**Mayer ring summation for a Coulomb mixture**

**1. Premises and conventions**

- Classical point particles in equilibrium at temperature T, volume V. Species a has charge Z_a e and density n_a = N_a/V. SI units, β = 1/(k_B T).
- Neutrality: Σ_a n_a Z_a = 0.
- Bjerrum length: ℓ = βe²/(4πε₀).
- Regulated pair energy: βu_ab(r) = ℓ Z_a Z_b φ(r), with

 φ(r) = (e^(−αr) − e^(−Λr))/r, 0 < α < Λ.

 The Coulomb form 1/r is reached by α → 0 and Λ → ∞, taken after the summation.
- Fourier convention: φ̂(k) = ∫ d³r e^(−ik·r) φ(r). Hence

 φ̂(k) = 4π/(k²+α²) − 4π/(k²+Λ²) = 4π(Λ²−α²)/[(k²+α²)(k²+Λ²)].

- Abbreviations: S = Σ_a n_a Z_a², κ² = 4πℓS, x(k) = ℓS φ̂(k).

Why the regulators serve: φ is bounded, φ(0) = Λ − α, so exp(−βu) has a convergent power series in u. φ decays exponentially, so cluster integrals are finite. φ̂ > 0, so the total energy obeys

 β Σ_(i<j) u_ij ≥ −½ ℓ φ(0) Σ_i Z_i²,

which is stability. For stable, integrable pair energies Mayer's density expansion holds at sufficiently low density.

**2. Density expansion**

With f_ab = exp(−βu_ab) − 1 and F_ex the free energy beyond the ideal mixture, Mayer's theorem in the thermodynamic limit reads

 −βF_ex/V = Σ_(m≥2) (1/m!) Σ_(a₁…a_m) n_(a₁)…n_(a_m) ∫ d³r₂…d³r_m Σ_G Π f.

G runs over the graphs on m labelled vertices that stay connected when any one vertex is removed. For m = 2 this is the single bond.

Expand each bond:

 f_ab = Σ_(p≥1) (−ℓZ_aZ_bφ)^p / p!.

A bond becomes p parallel lines with weight 1/p!. Each line carries −ℓφ, and each line end carries the charge number of its vertex.

**3. Why rings come first**

Take a diagram with m vertices and j lines. It scales as n^m ℓ^j. Measure lengths in 1/κ, hold α/κ, Λ/κ and the composition fixed, and use n ∝ κ²/ℓ. The integral over m−1 positions of j factors φ gives κ^(j−3m+3) times a pure number. So

 diagram ∝ κ^(2m) ℓ^(j−m) κ^(j−3m+3) = κ³ (ℓκ)^(j−m).

Now minimise j − m:

- m = 2, j = 1: the value is −½ ℓ φ̂(0) (Σ_a n_a Z_a)² = 0 by neutrality. Its first derivatives in n_a vanish too, since it is quadratic in the net charge.
- m = 2, j = 2: j − m = 0. This is the two-ring.
- m ≥ 3: each vertex has at least two neighbours, so j ≥ m. Equality requires two lines at every vertex, and a connected graph of that kind is one closed ring.

The rings therefore carry the lowest surviving power, (ℓκ)⁰. The rest of the text keeps this order.

**4. Value of one ring**

Counting for s ≥ 3: there are (s−1)!/2 distinct rings on s labelled vertices. With 1/s! the weight is 1/(2s). For s = 2 the weight is (1/2!)(1/2!) = 1/4, again 1/(2s).

Charges: every vertex has two line ends, so its species sum is Σ_a n_a Z_a² = S.

Positions: the closed convolution of s factors φ is

 ∫ d³r₂…d³r_s φ(r₁₂)φ(r₂₃)…φ(r_s1) = ∫ d³k/(2π)³ φ̂(k)^s.

Together:

 R_s = [(−1)^s/(2s)] ∫ d³k/(2π)³ x(k)^s.

Divergence without regulators: x → κ²/k², and the radial integrand is k^(2−2s). It diverges at k → 0 for every s ≥ 2. For s = 2 with regulators,

 R₂ = κ⁴(Λ−α)² / [32π αΛ(α+Λ)],

which tends to κ⁴/(32πα) for Λ → ∞ and grows without bound as α → 0.

**5. Sum of the rings**

First let x(0) = κ²(1/α² − 1/Λ²) < 1. Since x(k) ≤ x(0) and x² is integrable over k, sum and integral may be exchanged. From ln(1+x) = x − x²/2 + x³/3 − …,

 Σ_(s≥2) (−1)^s x^s/s = x − ln(1+x).

Hence

 W ≡ Σ_(s≥2) R_s = ½ ∫ d³k/(2π)³ [x − ln(1+x)].

The right side is analytic in κ² around the whole positive axis, because 1 + x does not vanish there. It defines the ring sum for larger κ² by continuation. This step is needed: α → 0 at fixed κ leaves the region x(0) < 1.

Removing the regulators: x(k) ≤ κ²/k², and x(k) → κ²/k² at each k > 0. The function x − ln(1+x) has derivative x/(1+x) > 0, so the integrand is bounded by its Coulomb value. That value is integrable, as step 6 shows. By dominated convergence,

 W = ½ ∫ d³k/(2π)³ [κ²/k² − ln(1 + κ²/k²)].

The derivative obeys the same argument: S ∂W/∂S = ½ ∫ d³k/(2π)³ x²/(1+x). Its integrand increases with x and is bounded by κ⁴/[k²(k²+κ²)], which is integrable. Derivatives of W may thus be taken after the limit.

**6. The integral**

Put k = κy, with d³k = 4πκ³y² dy:

 W = (κ³/4π²) ∫₀^∞ dy [1 − y² ln(1 + 1/y²)].

Use the identity

 x − ln(1+x) = ∫₀¹ dt t x²/(1+tx),

which follows from t x²/(1+tx) = x − x/(1+tx). With x = 1/y², multiplication by y² gives

 1 − y² ln(1 + 1/y²) = ∫₀¹ dt t/(y²+t).

The integrand is positive, so the order of integration may be changed:

 ∫₀^∞ dy t/(y²+t) = (π/2)√t, ∫₀¹ dt (π/2)√t = π/3.

Therefore

 **−βF_ex/V = W = κ³/(12π).**

As α decreases, each single ring keeps growing, more steeply the more vertices it has, while the ring sum W levels off towards κ³/(12π). The curves show the magnitudes of R₂, R₃, R₄ and W in units of κ³/(12π) against α/κ, at fixed κ and with Λ → ∞ already taken. To the left of the vertical line x(0) exceeds 1, and W is the continued sum of step 5.

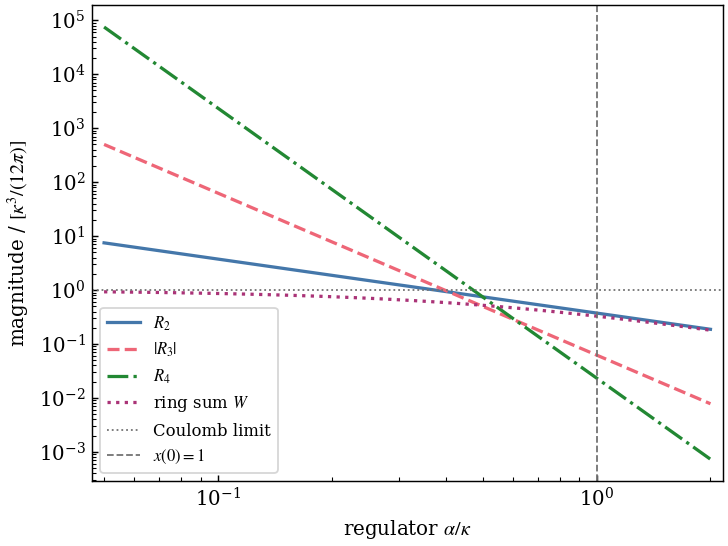

**7. Pressure in densities**

At fixed N_a and T, κ² ∝ 1/V, so Vκ³ ∝ V^(−1/2). Then

 βP_ex = −∂(βF_ex)/∂V = (1/12π) ∂(Vκ³)/∂V = −κ³/(24π),

 **βP = Σ_a n_a − κ³/(24π).**

The pressure correction at given densities has the opposite sign to W and half its size.

**8. Pressure in fugacities**

The excess chemical potential is

 βμ_ex,a = −∂W/∂n_a = −(κ/8π)·4πℓZ_a² = −½ ℓκZ_a².

Define the fugacity as z_a = n_a exp(βμ_ex,a), which tends to n_a for an ideal gas. To first order in ℓκ,

 Σ_a z_a = Σ_a n_a − ½ ℓκS = Σ_a n_a − κ³/(8π).

Insert this in the pressure:

 βP = Σ_a z_a + κ³/(8π) − κ³/(24π) = Σ_a z_a + κ³/(12π).

Let κ_z² = 4πℓ Σ_a z_a Z_a². It differs from κ² by a relative amount of order ℓκ, so to the order kept

 **βP = Σ_a z_a + κ_z³/(12π).**

The same number 1/(12π) thus appears in −βF_ex/V in densities and in βP in fugacities.

**9. Chain sum and screened bond**

Fix two particles a and b. Join them by a chain with s intermediate vertices, s = 0, 1, 2, … Each intermediate vertex gives S, each line −ℓφ̂. In Fourier space the sum is

 Ĉ_ab = −ℓZ_aZ_b φ̂ (1 − x + x² − …) = −ℓZ_aZ_b φ̂/(1+x),

continued in κ² as in step 5. Write

 A = Λ² + α², B = α²Λ² + κ²(Λ²−α²), D = √(A²−4B).

For Λ² > α² + 4κ², D is real, and

 φ̂/(1+x) = 4π(Λ²−α²)/[(k²+p²)(k²+q²)], p² = 2B/(A+D), q² = A − p².

Since q² − p² = D, partial fractions give the bond in space:

 C_ab(r) = −ℓZ_aZ_b [(Λ²−α²)/D] (e^(−pr) − e^(−qr))/r.

For Λ → ∞: D/Λ² → 1, p² → α² + κ², q → ∞. Then α → 0 gives, at each r > 0,

 **C_ab(r) = −ℓZ_aZ_b e^(−κr)/r.**

**10. Check through the energy**

In the density expansion of the pair correlation h_ab = g_ab − 1, the two fixed vertices have at least one line each and the m integrated vertices at least two. Counting line ends gives 2j ≥ 2m + 2. The lowest order, j − m = 1, is the single chain, so h_ab = C_ab to this order. The uncorrelated part of the energy vanishes by neutrality, and

 βU_ex/V = ½ Σ_ab n_a n_b ∫ d³r (ℓZ_aZ_b/r) C_ab = −½ ℓ²S²·4π ∫₀^∞ dr e^(−κr) = −κ³/(8π).

From the ring sum, with κ² ∝ β at fixed densities,

 βU_ex/V = β ∂(−κ³/12π)/∂β = −κ³/(8π).

Rings and chains agree.

**11. Illustration: C⁶⁺, O⁸⁺ and electrons**

Model: a classical, fully ionised mixture at T = 5 × 10⁶ K with n_C = 10¹⁸ cm⁻³ and n_O = 10¹⁸ cm⁻³. Neutrality fixes n_e = 6n_C + 8n_O = 1.40 × 10¹⁹ cm⁻³.

Parameters:

- S = 36n_C + 64n_O + n_e = 1.14 × 10²⁰ cm⁻³
- ℓ = 3.34 pm
- 1/κ = 14.5 nm
- Largest ion coupling: Z_O²ℓκ = 0.0148
- Electron degeneracy measure, with λ_e = h/√(2πm_e k_B T): n_eλ_e³ = 5.19 × 10⁻⁷

Results of the ring term:

- F_ex/V = −k_BTκ³/(12π) = −6.07 × 10⁵ J/m³
- Ideal pressure: (n_C + n_O + n_e)k_BT = 1.10 × 10⁹ Pa
- Pressure correction: P_ex = −k_BTκ³/(24π) = −3.03 × 10⁵ Pa, which is −0.0275 percent of the ideal pressure
- Excess chemical potential of the neutral set O⁸⁺ + 8e⁻: −½(64+8)ℓκk_BT = −3.59 eV

Fugacity route: with z_a = n_a exp(−½ℓκZ_a²), the form k_BT[Σ_a z_a + κ_z³/(12π)] departs from the ideal pressure by −3.06 × 10⁵ Pa. The two corrections differ by 0.82 percent, a remainder from the higher orders in ℓκ dropped in step 8.